# The Lifshitz coefficient $C_3$ of a molecule above a solid

Under the premises below, a neutral, nonpolar molecule at a distance $z$ from the flat surface of a solid has the orientation-averaged interaction energy

$$V(z)=-\frac{C_3}{z^3},\qquad C_3=\frac{\hbar}{4\pi}\int_0^\infty d\xi\;\alpha(i\xi)\,\frac{\varepsilon(i\xi)-1}{\varepsilon(i\xi)+1}. \tag{1}$$

Here $\alpha(i\xi)$ is the mean polarizability of the molecule and $\varepsilon(i\xi)$ is the relative permittivity of the solid, both taken at the imaginary frequency $\omega=i\xi$.

## Conventions and premises

We use SI units and write the polarizability as a volume: a field $\mathbf F$ induces the dipole moment $p_i=4\pi\varepsilon_0\sum_j\alpha_{ij}F_j$. The mean polarizability is $\alpha=\tfrac13(\alpha_{xx}+\alpha_{yy}+\alpha_{zz})$. Harmonic quantities vary as $e^{-i\omega t}$, so $\omega=i\xi$ with $\xi>0$ describes a disturbance that grows from the remote past as $e^{\xi t}$.

A point in space is $\mathbf r=(X,Y,Z)$, and the indices $i,j$ run over the three Cartesian directions $x,y,z$. The solid fills $Z<0$ and vacuum fills $Z>0$. The centre of the molecule is at $\mathbf r_0=(0,0,z)$. The energy $V$ is zero at infinite separation.

- **P1. Instantaneous interaction.** The two bodies interact through the Coulomb force without retardation. This is the premise $\omega z/c\ll1$ for the excitation frequencies $\omega$ that enter the energy.
- **P2. Point dipole.** The molecule is neutral, its nuclei are held fixed, and its electrons do not overlap those of the solid. It couples to the solid through its dipole operator $\mathbf d$. Higher multipoles are left out, which is the premise that $z$ is large compared with the molecule.
- **P3. Local continuum.** The solid responds as a linear, isotropic, nonmagnetic and passive medium. Its permittivity $\varepsilon(\omega)$ does not depend on position or wave vector up to the sharp boundary $Z=0$, and it tends to 1 at high frequency.
- **P4. Ground states.** The temperature is zero and each body has a nondegenerate ground state. In these states the mean dipole of the molecule and the mean field outside the solid vanish. Both Hamiltonians are real, so their eigenfunctions can be chosen real.
- **P5. Weak coupling.** The interaction is kept to second order in perturbation theory.

Let $\mathbf E$ be the operator of the electric field that the charges of the solid produce at $\mathbf r_0$. By P1 and P2 the Hamiltonian is

$$H=H_{\rm mol}+H_{\rm sol}-\sum_i d_iE_i. \tag{2}$$

The molecule has eigenstates $|m\rangle$ with excitation energies $\hbar\omega_m$, and the solid has eigenstates $|n\rangle$ with excitation energies $\hbar\Omega_n$. The label 0 marks a ground state, and a sum over states includes an integral over any continuum. We abbreviate the transition matrix elements as $d_i^m=\langle m|d_i|0\rangle$ and $E_i^n=\langle n|E_i|0\rangle$. They are real by P4.

## Step 1. Response functions at imaginary frequency

Consider either body alone, with excitation frequencies $\nu_k$ and a set of operators $A_i$ whose ground-state means vanish. Write $A_i^k=\langle k|A_i|0\rangle$, and add the perturbation $-\sum_jA_jf_je^{\xi t}$ with small real amplitudes $f_j$.

After the phase of the ground state is factored out, the state to first order in $f$ is $|0\rangle+\sum_{k\ne0}c_k(t)|k\rangle$. Projecting the Schrödinger equation on $\langle k|$ gives

$$i\hbar\,\dot c_k=\hbar\nu_kc_k-\sum_jA_j^kf_je^{\xi t}.$$

The solution that vanishes in the remote past is proportional to $e^{\xi t}$. Setting $\dot c_k=\xi c_k$ gives

$$c_k(t)=\frac{\sum_jA_j^kf_j}{\hbar(\nu_k-i\xi)}\,e^{\xi t}.$$

To first order the mean of $A_i$ is $\sum_kA_i^k(c_k+c_k^*)$. Since

$$\frac1{\nu_k-i\xi}+\frac1{\nu_k+i\xi}=\frac{2\nu_k}{\nu_k^2+\xi^2},$$

the mean takes the form $\langle A_i\rangle=\sum_j\chi_{ij}(i\xi)f_je^{\xi t}$, with the response function

$$\chi_{ij}(i\xi)=\frac2\hbar\sum_{k\ne0}\frac{\nu_k\,A_i^kA_j^k}{\nu_k^2+\xi^2}. \tag{3}$$

For the molecule, take $A_i=d_i$ and let $f_j$ be an applied field. The response is the induced dipole, so

$$4\pi\varepsilon_0\,\alpha_{ij}(i\xi)=\frac2\hbar\sum_{m\ne0}\frac{\omega_m\,d_i^md_j^m}{\omega_m^2+\xi^2}. \tag{4}$$

For the solid, take $A_i=E_i$ and let $f_j$ be a classical dipole $p_j$ placed at $\mathbf r_0$, which couples as $-\mathbf p\cdot\mathbf E$. The response is the field that the polarized solid sends back to the dipole. We call this the reaction field and write it as $\langle E_i\rangle=\sum_jG_{ij}p_je^{\xi t}$, where

$$G_{ij}(i\xi)=\frac2\hbar\sum_{n\ne0}\frac{\Omega_n\,E_i^nE_j^n}{\Omega_n^2+\xi^2}. \tag{5}$$

## Step 2. The energy to second order

The unperturbed eigenstates of (2) are the products $|m\rangle|n\rangle$. The first-order shift of the ground state is $-\sum_i\langle0|d_i|0\rangle\langle0|E_i|0\rangle$, which is zero by P4.

At second order, the matrix element between the ground state and $|m\rangle|n\rangle$ is $-\sum_id_i^mE_i^n$. It vanishes for $m=0$ because the mean dipole is zero, and for $n=0$ because the mean field is zero. The remaining intermediate states have both bodies excited and lie $\hbar(\omega_m+\Omega_n)$ above the ground state. Rayleigh–Schrödinger perturbation theory therefore gives

$$V=-\sum_{m\ne0}\sum_{n\ne0}\frac{\left(\sum_id_i^mE_i^n\right)^2}{\hbar(\omega_m+\Omega_n)}. \tag{6}$$

No term of the double sum is negative, so the coupling lowers the energy.

## Step 3. Separating the two bodies

The denominator in (6) ties the spectrum of the molecule to that of the solid. An integral over an auxiliary frequency turns it into a product. For positive $a\ne b$, partial fractions give

$$\frac1{(a^2+\xi^2)(b^2+\xi^2)}=\frac1{b^2-a^2}\left[\frac1{a^2+\xi^2}-\frac1{b^2+\xi^2}\right].$$

Using $\int_0^\infty d\xi/(a^2+\xi^2)=\pi/(2a)$, the integral of the right side is

$$\frac{\pi}{2(b^2-a^2)}\left(\frac1a-\frac1b\right)=\frac{\pi}{2ab(a+b)}.$$

Multiplying by $2ab/\pi$ yields

$$\frac1{a+b}=\frac2\pi\int_0^\infty d\xi\;\frac{a}{a^2+\xi^2}\,\frac{b}{b^2+\xi^2}. \tag{7}$$

Both sides are continuous in $b$, so (7) holds for $a=b$ as well.

Insert (7) into (6) with $a=\omega_m$ and $b=\Omega_n$. The integrand for each pair $(m,n)$ is nonnegative, so Tonelli's theorem allows the sums and the integral to be exchanged. Writing the square as $\sum_{ij}d_i^md_j^mE_i^nE_j^n$, we find

$$V=-\frac2{\pi\hbar}\int_0^\infty d\xi\sum_{ij}\left[\sum_{m\ne0}\frac{\omega_md_i^md_j^m}{\omega_m^2+\xi^2}\right]\left[\sum_{n\ne0}\frac{\Omega_nE_i^nE_j^n}{\Omega_n^2+\xi^2}\right].$$

By (4) and (5), the two brackets are $\hbar/2$ times $4\pi\varepsilon_0\alpha_{ij}$ and $\hbar/2$ times $G_{ij}$. The prefactor becomes $(2/\pi\hbar)(\hbar/2)^2=\hbar/2\pi$, and

$$V=-\frac{\hbar}{2\pi}\int_0^\infty d\xi\sum_{ij}4\pi\varepsilon_0\,\alpha_{ij}(i\xi)\,G_{ij}(i\xi). \tag{8}$$

The eigenstates of the solid now enter through $G_{ij}$, its response to a classical dipole. By P3 this response can be computed from macroscopic electrostatics.

## Step 4. The reaction field of the half-space

For sources that vary as $e^{\xi t}$, the displacement field in the solid is $\varepsilon_0\varepsilon$ times the macroscopic electric field, with $\varepsilon=\varepsilon(i\xi)$. By P1 the electric field is minus the gradient of a potential $\phi$ that obeys Poisson's equation at each instant. We drop the common factor $e^{\xi t}$.

A dipole is the limit of a pair of opposite charges, so by linearity it suffices to solve the problem for one charge $q$ at $\mathbf r'=(X',Y',Z')$ with $Z'>0$. Define the distances from $\mathbf r$ to the charge and to its mirror point:

$$R=\sqrt{\rho^2+(Z-Z')^2},\qquad \tilde R=\sqrt{\rho^2+(Z+Z')^2},$$

where $\rho^2=(X-X')^2+(Y-Y')^2$. With two constants $\Delta$ and $\tau$ still to be fixed, try

$$\phi=\frac{q}{4\pi\varepsilon_0}\left(\frac1R-\frac{\Delta}{\tilde R}\right)\ \ (Z>0),\qquad \phi=\frac{q}{4\pi\varepsilon_0}\,\frac{\tau}{R}\ \ (Z<0).$$

This potential has the required source at $\mathbf r'$, obeys Laplace's equation elsewhere in each half-space, and vanishes at infinity.

On the plane $Z=0$ the two distances are equal, while the derivatives of $1/R$ and $1/\tilde R$ with respect to $Z$ are opposite. Continuity of $\phi$ therefore requires $1-\Delta=\tau$. Continuity of the normal component of the displacement field requires $1+\Delta=\varepsilon\tau$. Eliminating $\tau$ gives

$$\Delta(i\xi)=\frac{\varepsilon(i\xi)-1}{\varepsilon(i\xi)+1}. \tag{9}$$

Step 6 shows that $\varepsilon(i\xi)$ is positive, so the uniqueness theorem of electrostatics makes this the solution.

The term in $\Delta$ is the potential produced by the solid. To pass from a charge to a dipole, replace $q$ by $\sum_jp_j\partial'_j$, where the prime denotes differentiation with respect to $\mathbf r'$. Applying $-\partial_i$ then gives the reaction field, so

$$G_{ij}=\frac{\Delta}{4\pi\varepsilon_0}\,\partial_i\partial'_j\frac1{\tilde R}\,\bigg|_{\mathbf r=\mathbf r'=\mathbf r_0}.$$

To take the derivatives, expand in $\rho$:

$$\frac1{\tilde R}=\frac1{Z+Z'}-\frac{(X-X')^2+(Y-Y')^2}{2(Z+Z')^3}+O(\rho^4).$$

At $\mathbf r=\mathbf r'=\mathbf r_0$, the second term gives $1/(2z)^3$ for the $xx$ derivative and the same for $yy$. The first term gives $2/(2z)^3$ for $zz$. Each derivative with $i\ne j$ is zero or retains a factor $X-X'$ or $Y-Y'$, which vanishes there. Hence $G_{ij}$ is diagonal:

$$G_{ij}(i\xi)=\frac{\Delta(i\xi)}{4\pi\varepsilon_0}\,\frac{g_i\,\delta_{ij}}{8z^3},\qquad (g_x,g_y,g_z)=(1,1,2). \tag{10}$$

## Step 5. The coefficient $C_3$

When (10) is inserted into (8), the factors $4\pi\varepsilon_0$ cancel:

$$V=-\frac{\hbar}{16\pi z^3}\int_0^\infty d\xi\;\Delta(i\xi)\left[\alpha_{xx}+\alpha_{yy}+2\alpha_{zz}\right]. \tag{11}$$

For an isotropic particle the bracket equals $4\alpha(i\xi)$, and (11) is the result (1).

A linear molecule such as H₂ has a polarizability $\alpha_\parallel$ along its axis and $\alpha_\perp$ across it, so $\alpha=(\alpha_\parallel+2\alpha_\perp)/3$. If the axis makes the angle $\theta$ with the surface normal, then

$$\alpha_{zz}=\alpha_\perp+(\alpha_\parallel-\alpha_\perp)\cos^2\theta=\alpha+\tfrac23(\alpha_\parallel-\alpha_\perp)P_2(\cos\theta),$$

with the Legendre polynomial $P_2(s)=(3s^2-1)/2$. The bracket in (11) is the trace $3\alpha$ plus $\alpha_{zz}$, which gives

$$V(z,\theta)=-\frac{C_3+C_3'\,P_2(\cos\theta)}{z^3},\qquad C_3'=\frac{\hbar}{24\pi}\int_0^\infty d\xi\,(\alpha_\parallel-\alpha_\perp)\,\Delta,$$

where $C_3$ is the integral in (1). An average with equal weight for all directions of the axis removes the second term, because $\int_{-1}^1P_2(s)\,ds=0$. This establishes (1) for the orientation-averaged molecule.

## Step 6. Arbitrary substrate: sign and upper bound

The function $\varepsilon(i\xi)$ follows from the absorption spectrum of the solid. For a causal permittivity that tends to 1 at high frequency and has no singularity on the real axis apart from at most a simple pole at $\omega=0$, the Kramers–Kronig relation reads

$$\varepsilon(i\xi)=1+\frac2\pi\int_0^\infty d\omega\;\frac{\omega\,\operatorname{Im}\varepsilon(\omega)}{\omega^2+\xi^2}. \tag{12}$$

A lossless medium is understood as the limit of vanishing damping. A passive medium has $\operatorname{Im}\varepsilon\ge0$ for $\omega>0$, so $\varepsilon(i\xi)>1$ unless the solid does not respond at all. Equation (9) then gives $0<\Delta<1$.

The trace of (4) gives the mean polarizability,

$$\alpha(i\xi)=\frac1{4\pi\varepsilon_0}\,\frac2{3\hbar}\sum_{m\ne0}\frac{\omega_m\,|\mathbf d^m|^2}{\omega_m^2+\xi^2}, \tag{13}$$

which is positive. The integrand of (1) is thus positive, and the force $-dV/dz=-3C_3/z^4$ points towards the solid.

Replacing $\Delta$ by 1, which defines a perfect mirror, gives an upper bound on $C_3$. Each term $\omega_m/(\omega_m^2+\xi^2)$ in (13) integrates to $\pi/2$. Completeness and the vanishing mean dipole give $\sum_{m\ne0}|\mathbf d^m|^2=\langle0|\mathbf d^2|0\rangle$. Therefore

$$0<C_3<C_3^{\rm mirror}=\frac{\langle0|\mathbf d^2|0\rangle}{12\,(4\pi\varepsilon_0)}. \tag{14}$$

## Step 7. One oscillator above a free-electron metal

Two further premises reduce (1) to a closed form.

**P6. One oscillator.** All dipole transitions from the ground state of the molecule share one frequency $\omega_0$. With the static value $\alpha_0=\alpha(0)$, equation (13) becomes

$$\alpha(i\xi)=\alpha_0\,\frac{\omega_0^2}{\omega_0^2+\xi^2}. \tag{15}$$

**P7. Free electrons.** The solid consists of electrons of density $n_e$, charge $-e$ and mass $m_e$, moving without collisions in a rigid neutralizing background.

In a field $\mathbf F\propto e^{\xi t}$, the displacement $\mathbf s$ of an electron obeys $m_e\xi^2\mathbf s=-e\mathbf F$. The polarization is $-n_ee\,\mathbf s=n_ee^2\mathbf F/(m_e\xi^2)$. Equating it to $\varepsilon_0(\varepsilon-1)\mathbf F$ gives

$$\varepsilon(i\xi)=1+\frac{\omega_p^2}{\xi^2},\qquad \omega_p^2=\frac{n_ee^2}{\varepsilon_0m_e}.$$

Substituting this into (9) gives

$$\Delta(i\xi)=\frac{\omega_p^2}{\omega_p^2+2\xi^2}=\frac{\omega_s^2}{\omega_s^2+\xi^2},\qquad \omega_s=\frac{\omega_p}{\sqrt2}. \tag{16}$$

At real frequency, $\Delta=\omega_s^2/(\omega_s^2-\omega^2)$ has a pole at $\omega_s$, where $\varepsilon=-1$. The surface can oscillate at this frequency without an external source, and this mode is the surface plasmon.

With (15) and (16), the integral in (1) is $\alpha_0\omega_0\omega_s$ times the integral in (7), taken at $a=\omega_0$ and $b=\omega_s$:

$$C_3=\frac{\hbar\alpha_0}{4\pi}\,\omega_0\omega_s\,\frac{\pi}{2(\omega_0+\omega_s)}=\frac{\hbar\alpha_0}{8}\,\frac{\omega_0\,\omega_s}{\omega_0+\omega_s}. \tag{17}$$

For $\omega_s\gg\omega_0$ this tends to $\hbar\alpha_0\omega_0/8$, which is the mirror value (14) for one oscillator. For $\omega_0\gg\omega_s$ it tends to $\hbar\alpha_0\omega_s/8$. In both limits the lower of the two frequencies sets the energy scale. In general,

$$\frac{C_3}{C_3^{\rm mirror}}=\frac{\partial\ln C_3}{\partial\ln\omega_0}=\frac{\omega_s}{\omega_0+\omega_s},\qquad \frac{\partial\ln C_3}{\partial\ln\omega_p}=\frac{\omega_0}{\omega_0+\omega_s}, \tag{18}$$

where the derivatives are taken at fixed $\alpha_0$.

## Step 8. The same model from its normal modes

If the molecule is an isotropic harmonic oscillator and the surface response is harmonic as well, the energy can be found without P5. Since (10) is diagonal, each direction $i$ is a separate problem with two oscillators of unit mass. Let $u$ be the coordinate of the molecule and $v$ that of the surface, and set

$$d_i=\sqrt{4\pi\varepsilon_0\alpha_0}\;\omega_0\,u,\qquad E_i=\sqrt{G_{ii}(0)}\;\omega_s\,v.$$

A unit-mass oscillator of frequency $\nu$ responds to a force $fe^{\xi t}$ with the amplitude $f/(\nu^2+\xi^2)$. These definitions therefore reproduce (15) for the molecule, and (10) with (16) for the surface. Including the coupling $-d_iE_i$, the potential energy is

$$U_i=\tfrac12\omega_0^2u^2+\tfrac12\omega_s^2v^2-\sqrt{\lambda_i}\,\omega_0\omega_s\,uv,\qquad \lambda_i=\frac{g_i\,\alpha_0}{8z^3}.$$

The squared normal frequencies $\omega_\pm^2$ are the eigenvalues of the matrix of second derivatives of $U_i$. Its trace and determinant give

$$\omega_+^2+\omega_-^2=\omega_0^2+\omega_s^2,\qquad \omega_+^2\omega_-^2=\omega_0^2\omega_s^2(1-\lambda_i).$$

All modes are stable if each $\lambda_i<1$, that is, if $z^3>\alpha_0/4$. The sum $\omega_++\omega_-$ follows from $(\omega_++\omega_-)^2=\omega_+^2+\omega_-^2+2\omega_+\omega_-$. The change in zero-point energy, added over the three directions, is then

$$V_{\rm osc}=\frac\hbar2\sum_i\left[\sqrt{\omega_0^2+\omega_s^2+2\omega_0\omega_s\sqrt{1-\lambda_i}}-\omega_0-\omega_s\right]. \tag{19}$$

Define $\kappa=\omega_0\omega_s/(\omega_0+\omega_s)^2$. With $\sqrt{1-\lambda}=1-\lambda/2-\lambda^2/8+O(\lambda^3)$, the outer root in (19) becomes

$$(\omega_0+\omega_s)\left[1-\frac{\kappa\lambda_i}{2}-\frac{\kappa(1+\kappa)\lambda_i^2}{8}+O(\lambda_i^3)\right].$$

The sums over directions are $\sum_i\lambda_i=\alpha_0/(2z^3)$ and $\sum_i\lambda_i^2=6\,[\alpha_0/(8z^3)]^2$, so

$$V_{\rm osc}=-\frac{\hbar\alpha_0}{8z^3}\,\frac{\omega_0\omega_s}{\omega_0+\omega_s}\left[1+\frac{3(1+\kappa)}{64}\,\frac{\alpha_0}{z^3}+O\!\left(\frac{\alpha_0^2}{z^6}\right)\right]. \tag{20}$$

The leading term reproduces (17). Because $\kappa\le1/4$, the next term shows that this model satisfies P5 when $\alpha_0\ll z^3$.

## Numerical illustration: H₂ on aluminium

We represent aluminium by the free-electron metal of P7, with the given plasma energy $\hbar\omega_p$ = 15 eV. We represent H₂ by an isotropic oscillator with an assumed static polarizability $\alpha_0$ = 0.8 Å³ and an assumed excitation energy $\hbar\omega_0$ = 14 eV. The results below belong to this model.

The surface plasmon energy from (16) is $\hbar\omega_s$ = 10.6 eV. The energy that enters (17) is $\hbar\omega_0\omega_s/(\omega_0+\omega_s)$ = 6.03 eV. Multiplying it by $\alpha_0/8$ gives

**$C_3$ = 0.603 eV Å³,**

or 0.150 in atomic units (hartree times bohr cubed). Numerical quadrature of (1), with (15) and the free-electron permittivity, gives the same value, 0.603 eV Å³.

A perfect mirror would give 1.40 eV Å³. By (18) the metal reaches the fraction 0.431 of this bound, which is less than half because $\omega_s<\omega_0$. The same number is the logarithmic sensitivity of $C_3$ to the assumed $\omega_0$. The sensitivity to $\omega_p$ is 0.569, and $C_3$ is proportional to the assumed $\alpha_0$.

The plot below shows $C_3$ from (17) and its two limits as functions of the plasma energy, at fixed $\alpha_0$ = 0.8 Å³ and $\hbar\omega_0$ = 14 eV. The coefficient follows $\hbar\alpha_0\omega_s/8$ at low plasma energy and approaches the mirror value from below at high plasma energy. The two limits cross where $\omega_s=\omega_0$, at $\hbar\omega_p$ = 19.8 eV, and aluminium lies so close to this point that either limit overestimates its $C_3$ by roughly a factor of two.

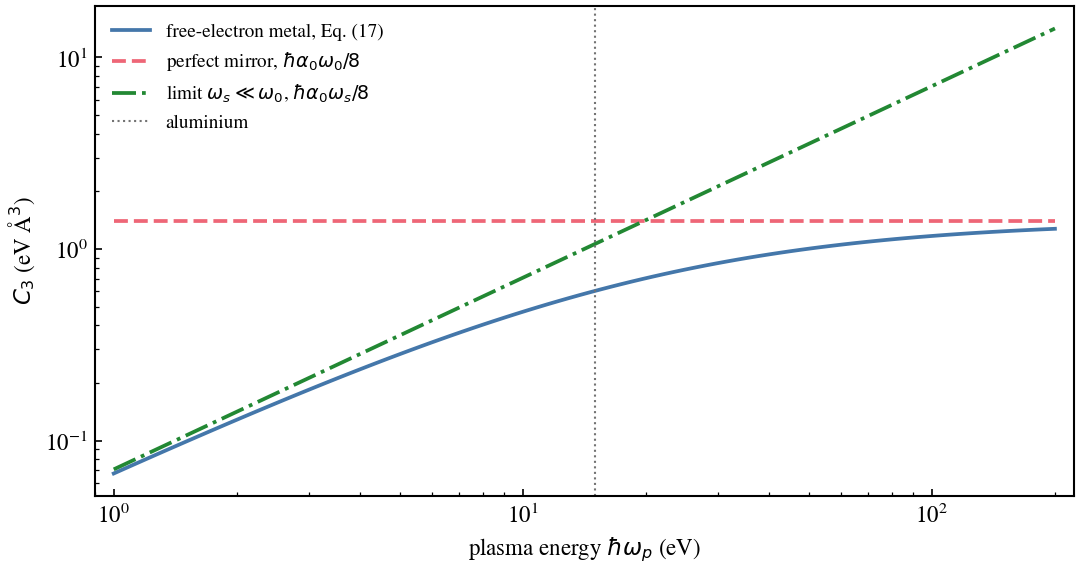

The table lists the energy $V=-C_3/z^3$ at three distances from the boundary plane. It also lists the parameter $\omega_0z/c$ of P1, formed with the higher of the two frequencies, and the relative difference between the normal-mode energy (19) and $V$.

| $z$ (Å) | $V$ (meV) | $\omega_0z/c$ | $V_{\rm osc}/V-1$ |
|---|---|---|---|
| 4 | −9.43 | 0.0284 | 7.31 × 10⁻⁴ |
| 6 | −2.79 | 0.0426 | 2.16 × 10⁻⁴ |
| 10 | −0.603 | 0.0709 | 4.67 × 10⁻⁵ |

At all three distances $\omega_0z/c$ is below one tenth, and the second-order energy $-C_3/z^3$ agrees with the normal-mode energy of the model to better than one part in a thousand.